Dear colleague,

The bias on an electrochemical metallisation cell is shared between two interfaces, the anode where metal dissolves and the filament tip where it is deposited. For symmetric charge transfer at both, the sharing can be solved in closed form, and the current follows as an explicit function of the total voltage. I derive that function here, draw from it what you need to read a semilogarithmic plot, and close with numbers for a large anode facing a small tip.

## Premises and signs

Electrode 1 is the large anode and electrode 2 the filament tip. Their metal potentials are $\varphi_1$ and $\varphi_2$, and the applied voltage is $V=\varphi_1-\varphi_2$. The current $I$ is counted positive when it flows from electrode 1 through the electrolyte to electrode 2. The elementary charge $e$ is positive, $k$ is the Boltzmann constant and $T$ the common temperature. I assume the following.

1. The current is steady and purely ionic inside the electrolyte. There is no parallel electronic path and no charging current, so the same $I$ crosses both interfaces.
2. The ohmic drop is set to zero: the electrolyte has a single potential $\varphi_s$.
3. Both electrodes have the same equilibrium potential difference $E$ against the electrolyte, so the cell has no emf.
4. At each interface an ion of charge $ze$ is transferred in one thermally activated step with transfer coefficient 1/2.
5. The interface areas and the ion concentrations at the interfaces are fixed. The exchange currents $I_1>0$ and $I_2>0$ are therefore constants at given $T$.

## The law of one electrode

The overpotential of electrode $j$ is

$$\eta_j=\varphi_j-\varphi_s-E .$$

At $\eta_j=0$ dissolution and deposition balance, and each carries the exchange current $I_j$. A positive $\eta_j$ lowers the energy of an ion in the electrolyte, relative to the ion in the metal, by $ze\eta_j$. With transfer coefficient 1/2, half of this change lowers the barrier for dissolution and the other half raises the barrier for deposition. The two partial currents are multiplied by the corresponding Boltzmann factors, and the net current from metal $j$ into the electrolyte is

$$J_j=I_j\left[\exp\!\left(\frac{ze\eta_j}{2kT}\right)-\exp\!\left(-\frac{ze\eta_j}{2kT}\right)\right]=2I_j\sinh\!\left(\frac{ze\eta_j}{2kT}\right).$$

This is the Butler-Volmer equation for the symmetric case.

## Two electrodes in series

Current that leaves metal 1 enters metal 2, so $I=J_1=-J_2$. Subtracting the two definitions of overpotential removes both $\varphi_s$ and $E$:

$$V=\varphi_1-\varphi_2=\eta_1-\eta_2 .$$

For positive $V$ the anode has $\eta_1>0$ and the tip has $\eta_2<0$. It helps to use the dimensionless quantities

$$a=\frac{ze\eta_1}{2kT},\qquad b=-\frac{ze\eta_2}{2kT},\qquad w=\frac{zeV}{2kT}.$$

The problem is then reduced to

$$I=2I_1\sinh a=2I_2\sinh b,\qquad a+b=w .$$

## Solving for the voltage division

I eliminate $b=w-a$ and write the hyperbolic sines as exponentials:

$$I_1\left(e^{a}-e^{-a}\right)=I_2\left(e^{w-a}-e^{a-w}\right).$$

Multiplication by $e^{a}$, which is never zero, gives an equation that is linear in $e^{2a}$:

$$I_1\left(e^{2a}-1\right)=I_2\left(e^{w}-e^{2a}e^{-w}\right).$$

Collecting the terms in $e^{2a}$ yields

$$e^{2a}=\frac{I_1+I_2e^{w}}{I_1+I_2e^{-w}} .$$

The right-hand side is positive for every real $w$, so there is one real solution $a$, for either sign of the bias. In volts, the anode overpotential is

$$\eta_1=\frac{kT}{ze}\ln\frac{I_1+I_2e^{w}}{I_1+I_2e^{-w}} .$$

The equations for $a$ and $b$ turn into each other when the electrode labels are exchanged. The tip therefore takes

$$|\eta_2|=\frac{kT}{ze}\ln\frac{I_2+I_1e^{w}}{I_2+I_1e^{-w}}\qquad (V\ge 0).$$

## The closed current-voltage law

The current needs $2\sinh a=(e^{2a}-1)/e^{a}$. From the solution above,

$$e^{2a}-1=\frac{I_2\left(e^{w}-e^{-w}\right)}{I_1+I_2e^{-w}}=\frac{2I_2\sinh w}{I_1+I_2e^{-w}} .$$

Dividing by the positive root $e^{a}$ gives

$$2\sinh a=\frac{2I_2\sinh w}{\sqrt{\left(I_1+I_2e^{w}\right)\left(I_1+I_2e^{-w}\right)}} .$$

The product under the root is $I_1^2+I_1I_2(e^{w}+e^{-w})+I_2^2$, and $e^{w}+e^{-w}=2\cosh w$. With $I=2I_1\sinh a$ the result is

$$\boxed{I=\frac{2I_1I_2\sinh w}{\sqrt{I_1^2+I_2^2+2I_1I_2\cosh w}},\qquad w=\frac{zeV}{2kT}}$$

For equal electrodes, $I_1=I_2=I_0$, the root becomes $I_0\sqrt{2+2\cosh w}=2I_0\cosh(w/2)$. Since $\sinh w=2\sinh(w/2)\cosh(w/2)$, the law reduces to

$$I=2I_0\sinh\!\left(\frac{zeV}{4kT}\right).$$

Each interface then takes half the voltage, which accounts for the 4 in the denominator.

## What the law says about your curves

**No rectification.** The numerator is odd in $V$ and the root is even, so $I(-V)=-I(V)$ for any ratio of exchange currents. Under the premises above, unequal areas alone do not make the curve asymmetric.

**Low bias.** To first order in $w$, $\sinh w$ becomes $w$ and the root becomes $I_1+I_2$. The cell is then a resistor with

$$R_0=\frac{kT}{ze}\left(\frac{1}{I_1}+\frac{1}{I_2}\right),$$

the sum of two charge-transfer resistances. The electrode with the smaller exchange current contributes the larger part.

**A large anode.** Let $r=I_1/I_2$. If $r\to\infty$ at fixed $V$, the current tends to that of the tip alone,

$$I_{\rm tip}=2I_2\sinh w .$$

At finite $r$, this single-electrode expression exceeds the full result by the factor

$$\frac{I_{\rm tip}}{I}=\sqrt{1+\frac{2\cosh w}{r}+\frac{1}{r^2}} .$$

The factor grows with $|V|$, so a large anode does not stay unpolarised at every bias.

**The crossover voltage.** For $r>1$, the two groups of terms under the root of the boxed law, $I_1^2+I_2^2$ and $2I_1I_2\cosh w$, are equal when $2\cosh w=r+1/r$. The positive solution is $w=\ln r$, or

$$V_\times=\frac{2kT}{ze}\ln\frac{I_1}{I_2} .$$

**High bias.** For $w\to\infty$ at fixed exchange currents, $\sinh w$ and $\cosh w$ both approach $e^{w}/2$, and the law approaches

$$I\to\sqrt{I_1I_2}\;\exp\!\left(\frac{zeV}{4kT}\right).$$

The voltage division shows why. In this limit $e^{2a}\to e^{w}/r$, so the anode takes $(V-V_\times)/2$ and the tip takes $(V+V_\times)/2$. The tip's lead saturates at $V_\times$, and each further increment of bias is split equally.

**The slope on a semilogarithmic plot.** Differentiating the logarithm of the boxed law for $V>0$ gives

$$s\equiv\frac{d\ln I}{dw}=\coth w-\frac{I_1I_2\sinh w}{I_1^2+I_2^2+2I_1I_2\cosh w},\qquad \frac{d\ln I}{dV}=\frac{ze}{2kT}\,s .$$

For the tip alone the second term is absent, and $s=\coth w$ tends to 1 as $w$ grows. For the full cell $s$ tends to 1/2. At the crossover itself,

$$s(V_\times)=\frac{r^2+1}{r^2-1}-\frac{r^2-1}{4(r^2+1)},$$

which tends to 3/4 for $r\to\infty$, midway between the two values. If you fit the high-bias limit with the single-electrode slope $ze/(2kT)$, the fit returns $z/2$ in place of $z$.

## Numbers for a large anode and a small tip

Take a model of a large Ag anode facing a filament tip of 10 nm² in GeS₂, at 300 K and 0.5 V. I assume an ion charge number $z$ = 1, a square anode of side 100 nm, and the same exchange current density of 1 A/cm² at both interfaces. The currents below are therefore those of the model, not measured properties of Ag in GeS₂.

Multiplying the current density by the areas gives the exchange currents, and the boxed law and its consequences give the rest:

| Quantity | Value |
|---|---|
| Anode exchange current $I_1$ | 100 pA |
| Tip exchange current $I_2$ | 0.100 pA |
| Reduced voltage $w$ | 9.67 |
| Crossover voltage $V_\times$ | 357 mV |
| Anode overpotential $\eta_1$ | 73.0 mV |
| Tip overpotential, magnitude $\lvert\eta_2\rvert$ | 427 mV |
| Cell current $I$ | 0.386 nA |
| Tip-only current $I_{\rm tip}$ | 1.58 nA |
| Logarithmic slope $s$ | 0.530 |

The applied bias lies above the crossover. Although the anode area is 1000 times the tip area, leaving out the anode overpotential would overestimate the current by a factor of 4.10. With equal exchange current densities, $r$ is the ratio of the areas. The assumed current density therefore scales $I$ but cancels from this factor, from the voltage division and from the slope.

The full cell current is compared with the tip-only current and the high-bias limit as the voltage varies, with $I_1$ = 100 pA, $I_2$ = 0.100 pA, $z$ = 1 and $T$ = 300 K held fixed. Well below $V_\times$ the full curve follows that of the tip alone. Around $V_\times$ it bends away, and at higher bias it joins the limit, which has half the slope of the tip-only curve there.

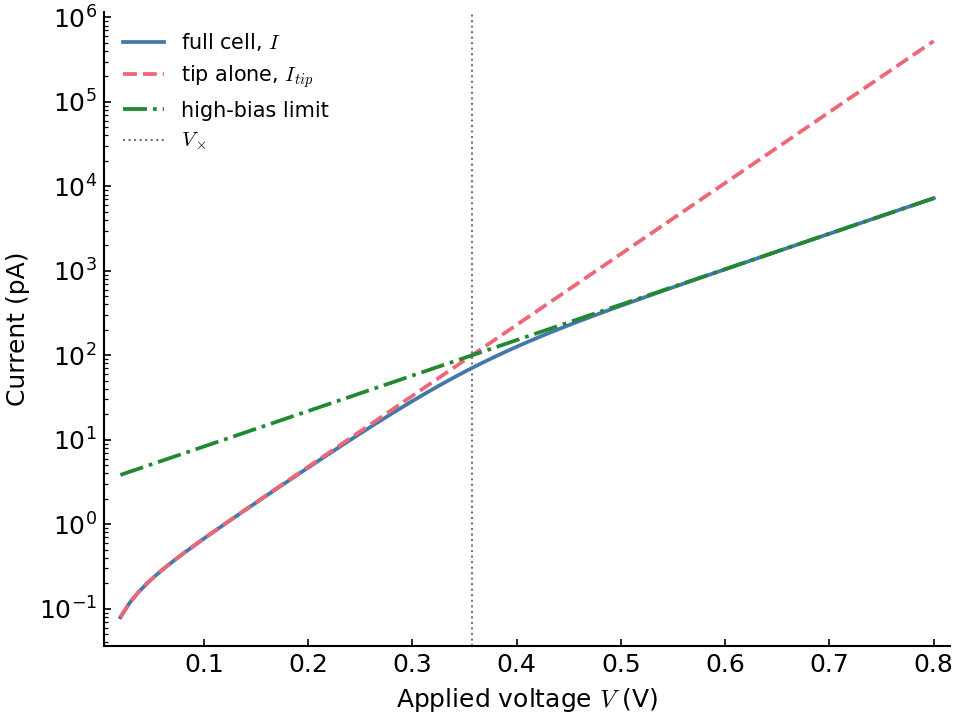

